## Kitaev exchange without Heisenberg exchange: the conserved fluxes

The Kitaev honeycomb model places a spin 1/2 on each site of a honeycomb lattice. Each of the three bonds at a site carries a different label $\gamma=x,y,z$, and parallel bonds carry the same label. With Pauli matrices $\sigma^\gamma$,

$$H_0=-\sum_{\gamma}\sum_{\langle jk\rangle_\gamma}J_\gamma\,\sigma_j^\gamma\sigma_k^\gamma .$$

The assumption examined here is that a bond of type $\gamma$ couples the component $\gamma$ and no other. A Heisenberg exchange

$$V=g\sum_{\langle jk\rangle}\boldsymbol\sigma_j\cdot\boldsymbol\sigma_k$$

violates it. A positive $g$ is antiferromagnetic, a positive $J_\gamma$ ferromagnetic.

### Where the assumption enters

Represent each spin by four Majorana operators $b^x,b^y,b^z,c$, which square to 1 and anticommute with one another, through $\sigma^\gamma=ib^\gamma c$. Physical states obey $b^xb^yb^zc=1$ at each site. Let $j$ lie on sublattice $A$ and $k$ on sublattice $B$. Then

$$\sigma_j^\gamma\sigma_k^\gamma=-iu_{jk}\,c_jc_k,\qquad u_{jk}=ib_j^\gamma b_k^\gamma,\qquad
H_0=i\sum_{\langle jk\rangle_\gamma}J_\gamma u_{jk}c_jc_k .$$

Each operator $b_j^\gamma$ occurs in a single bond term of $H_0$, and there it occurs together with its partner $b_k^\gamma$. Hence every $u_{jk}=\pm1$ commutes with $H_0$, and the quartic problem becomes a quadratic one. This is the step that needs the assumption.

On a torus, the gauge-invariant content of the $u_{jk}$ consists of their products around two independent noncontractible loops and the flux through each hexagon $p$,

$$W_p=\prod_{j\in p}\sigma_j^{\mathrm{out}(j)}=\prod_{\langle jk\rangle\in p}u_{jk},$$

where $\mathrm{out}(j)$ is the label of the bond that leaves the hexagon at $j$. In the flux-free sector, $W_p=1$ for all $p$. If both loop products are 1 as well, one may set $u_{jk}=1$. A loop product of $-1$ makes the $c_j$ antiperiodic around that loop. This shifts the allowed $\mathbf k$ by half their spacing and leaves zone averages unchanged in the limit of a large torus. With lattice vectors $\mathbf n_1,\mathbf n_2$ and $k_i=\mathbf k\cdot\mathbf n_i$, the Fourier transform gives the matrix

$$h(\mathbf k)=\begin{pmatrix}0&2if\\-2if^*&0\end{pmatrix},\qquad f=J_xe^{ik_1}+J_ye^{ik_2}+J_z .$$

Its eigenvalues are $\pm\varepsilon$ with $\varepsilon(\mathbf k)=2|f(\mathbf k)|$. There is one fermion mode for each $\mathbf k$ of the Brillouin zone, and the matter Hamiltonian is $\sum_{\mathbf k}\varepsilon(\mathbf k)(n_{\mathbf k}-\tfrac12)$. The zero-point energy per unit cell is therefore the zone average of $-|f|$. The physical constraint also fixes the fermion parity. On a large torus this costs at most one mode energy in total, which vanishes per cell.

A zero of $f$ requires that three lengths $|J_x|,|J_y|,|J_z|$ close a triangle. The spectrum is thus gapless when each $|J_\gamma|$ is at most the sum of the other two. When all three inequalities are strict and the couplings are nonzero, there are two zeros, each with a Dirac cone.

### What the additional terms do to the fluxes

Consider an $x$ bond $\langle jk\rangle$. Four hexagons touch it: $L$ and $R$ share the bond, while $Q_j$ and $Q_k$ meet it at one end each. Let $L$ be the hexagon that contains the $y$ bond at $j$. Inversion about the bond centre preserves the bond labels, so $L$ contains the $z$ bond at $k$. The factors of the flux operators at $j$ and $k$ follow from the outward labels:

| Hexagon | Factor in $W_p$ | Effect of $\sigma_j^y\sigma_k^y$ | Effect of $\sigma_j^y\sigma_k^z$ |
|---|---|---|---|
| $L$ | $\sigma_j^z\sigma_k^y$ | flips | keeps |
| $R$ | $\sigma_j^y\sigma_k^z$ | flips | keeps |
| $Q_j$ | $\sigma_j^x$ | flips | flips |
| $Q_k$ | $\sigma_k^x$ | flips | flips |

An operator flips $W_p$ if it anticommutes with the factor shown. The product $\sigma_j^z\sigma_k^z$ flips the same four fluxes as $\sigma_j^y\sigma_k^y$. The matching product $\sigma_j^x\sigma_k^x$ flips none. Cyclic permutation of the labels covers the other bonds.

### The first correction

Split $V$ into matching and nonmatching parts, $V=V_{\parallel}+V_{\perp}$, where

$$V_{\parallel}=g\sum_\gamma\sum_{\langle jk\rangle_\gamma}\sigma_j^\gamma\sigma_k^\gamma .$$

Let $P$ project onto the flux-free sector. Each term of $V_\perp$ flips four fluxes, so $PV_\perp P=0$. Since $V_\parallel$ has the form of $H_0$,

$$P(H_0+V)P=-P\sum_\gamma\sum_{\langle jk\rangle_\gamma}(J_\gamma-g)\,\sigma_j^\gamma\sigma_k^\gamma P .$$

To first order, Heisenberg exchange replaces each Kitaev coupling by

$$\boxed{J_\gamma\;\rightarrow\;J_\gamma-g .}$$

This projection determines the first-order energies of flux-free levels that are not degenerate with levels carrying flux. The nonmatching part first contributes at second order, through intermediate states with flux.

The same argument treats the symmetric off-diagonal exchange $\Gamma(\sigma_j^y\sigma_k^z+\sigma_j^z\sigma_k^y)$ on an $x$ bond, with its cyclic counterparts on the others. Each term flips two fluxes, so its projection vanishes and it adds nothing at first order.

**Ground-state energy.** Let $J_x=J_y=J_z=J>g>0$. Lieb's flux theorem, on a torus with the reflection symmetries it requires, places the ground state of $H_0$ in the flux-free sector. The energy per cell is $-\bar cJ$, with

$$\bar c=\int_0^{2\pi}\!\!\int_0^{2\pi}\frac{dk_1\,dk_2}{4\pi^2}\,\bigl|1+e^{ik_1}+e^{ik_2}\bigr| .$$

This is the mean end-to-end distance of a planar walk of three unit steps in random directions, whose known closed form is

$$\bar c=\frac{3\cdot2^{1/3}}{16\pi^4}\,\Gamma(\tfrac13)^6+\frac{27\cdot2^{2/3}}{4\pi^4}\,\Gamma(\tfrac23)^6 .$$

Its value is 1.5746. The replacement $J\to J-g$ raises the energy per cell by

$$\Delta e^{(1)}=\bar c\,g .$$

Equivalently, each of the three bonds in a cell has $\langle\sigma_j^\gamma\sigma_k^\gamma\rangle=\bar c/3$, while its two nonmatching correlations vanish.

**Dirac cones.** For equal couplings $f$ is multiplied by $1-g/J$, so its zeros stay in place and all mode energies shrink by this factor. Near either zero, with displacements $q_1,q_2$ of $k_1,k_2$,

$$\varepsilon^2\simeq4J^2(q_1^2+q_2^2-q_1q_2).$$

The ellipse $\varepsilon<E$ has area $\pi E^2/(2\sqrt3J^2)$ in the $(k_1,k_2)$ plane. Two cones and the zone area $4\pi^2$ give the density of modes per cell

$$D(E)=\frac{E}{2\sqrt3\,\pi J^2}$$

to leading order in $E$. The first-order replacement turns $J^2$ into $(J-g)^2$, which increases $D(E)$ for $0<g<J$.

**Gapless region.** Let $J_x=J_y=J$ and let $J_z$ be larger. Without $V$, the gap opens at $J_z=2J$. In the projected Hamiltonian the boundary satisfies $J_z-g=2(J-g)$, hence

$$J_z^{\mathrm{c}}=2J-g .$$

Antiferromagnetic Heisenberg exchange thus moves this boundary towards smaller $J_z$.

### A check on one hexagon

A ring of six spins with bond labels $z,x,y,z,x,y$ tests the projection without an infinite lattice. For equal couplings and $W=1$, the three matter modes have $|f|=J|1+e^{iq}|$ with $q=0,\pm2\pi/3$. Their zero-point energy is $-(2+1+1)J=-4J$. For $W=-1$, the values $q=\pi,\pm\pi/3$ give $-2\sqrt3J$, which is higher. The unpaired $b$ operators of the ring allow either fermion parity, so both energies are physical.

Each nonmatching Heisenberg product on a ring bond flips $W$. The predicted energy to first order is therefore $-4(J-g)$, with slope 4 in $g$. Diagonalisation of the full Hamiltonian $H_0+V$ in all 64 spin states, followed by a central difference about $g=0$, gives a slope of 4.000.

The full ground-state energy touches the first-order line at $g=0$ and lies below it on both sides. The plot shows both energies of the six-spin ring in units of $J$ against $g/J$, with all Kitaev couplings equal to $J$. The common tangent at $g=0$ is the slope tested here, and the growing separation is the effect of the nonmatching products beyond first order.

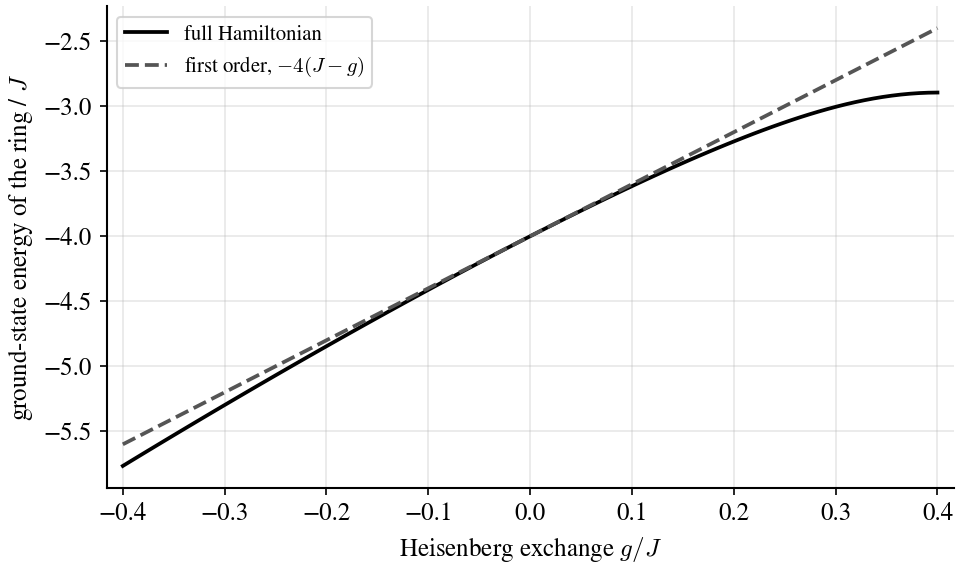

### Size in a model of $\mathrm{Na_2IrO_3}$

Take a model honeycomb layer of $\mathrm{Na_2IrO_3}$ with an assumed effective spin 1/2 on each Ir site. Write the exchange on a $\gamma$ bond with spin operators $\mathbf S=\boldsymbol\sigma/2$ as

$$-K\,S_j^\gamma S_k^\gamma+J_{\mathrm H}\,\mathbf S_j\cdot\mathbf S_k .$$

The assumed constants are $K=$ 20 meV and $J_{\mathrm H}=$ 2 meV. In the Pauli convention, $J=K/4=$ 5.00 meV and $g=J_{\mathrm H}/4=$ 0.500 meV. A unit cell of the layer contains two Ir sites.

| Quantity | Without $V$ | With $J_\gamma$ replaced by $J_\gamma-g$ |
|---|---|---|
| Energy per Ir site (meV) | −3.94 | −3.54 |
| Highest mode energy, $6J$ (meV) | 30.0 | 27.0 |
| $D(E)/E$ per cell (eV$^{-2}$) | 3680 | 4540 |
| Boundary $J_z^{\mathrm c}$ at fixed $J_x=J_y=J$ (meV) | 10.0 | 9.50 |

The correction to the energy is 0.394 meV per Ir site, or 10.0 percent of the magnitude of the uncorrected energy. The mode energies fall by the same fraction. The density of low-energy modes, evaluated with the replaced coupling, rises by 23.5 percent.

These values follow from the first-order replacement $J_\gamma\to J_\gamma-g$. The full ground-state energy can be bracketed separately. The flux-free ground state of the replaced model has $\langle V_\perp\rangle=0$, so the variational principle gives an upper bound. For the lower bound, the two nonmatching products on a bond have a sum whose smallest eigenvalue is $-2$. With three bonds per cell, the energy $e$ per cell obeys

$$-\bar c(J-g)-6g\;\le\;e\;\le\;-\bar c(J-g).$$

In the model this interval runs from −10.1 to −7.09 meV per cell. It contains the uncorrected energy, −7.87 meV, so these bounds alone do not fix the sign of the full energy change. The first-order result fixes its slope at $g=0$: Heisenberg exchange enters the flux-free problem as a reduction of the Kitaev coupling from $J$ to $J-g$.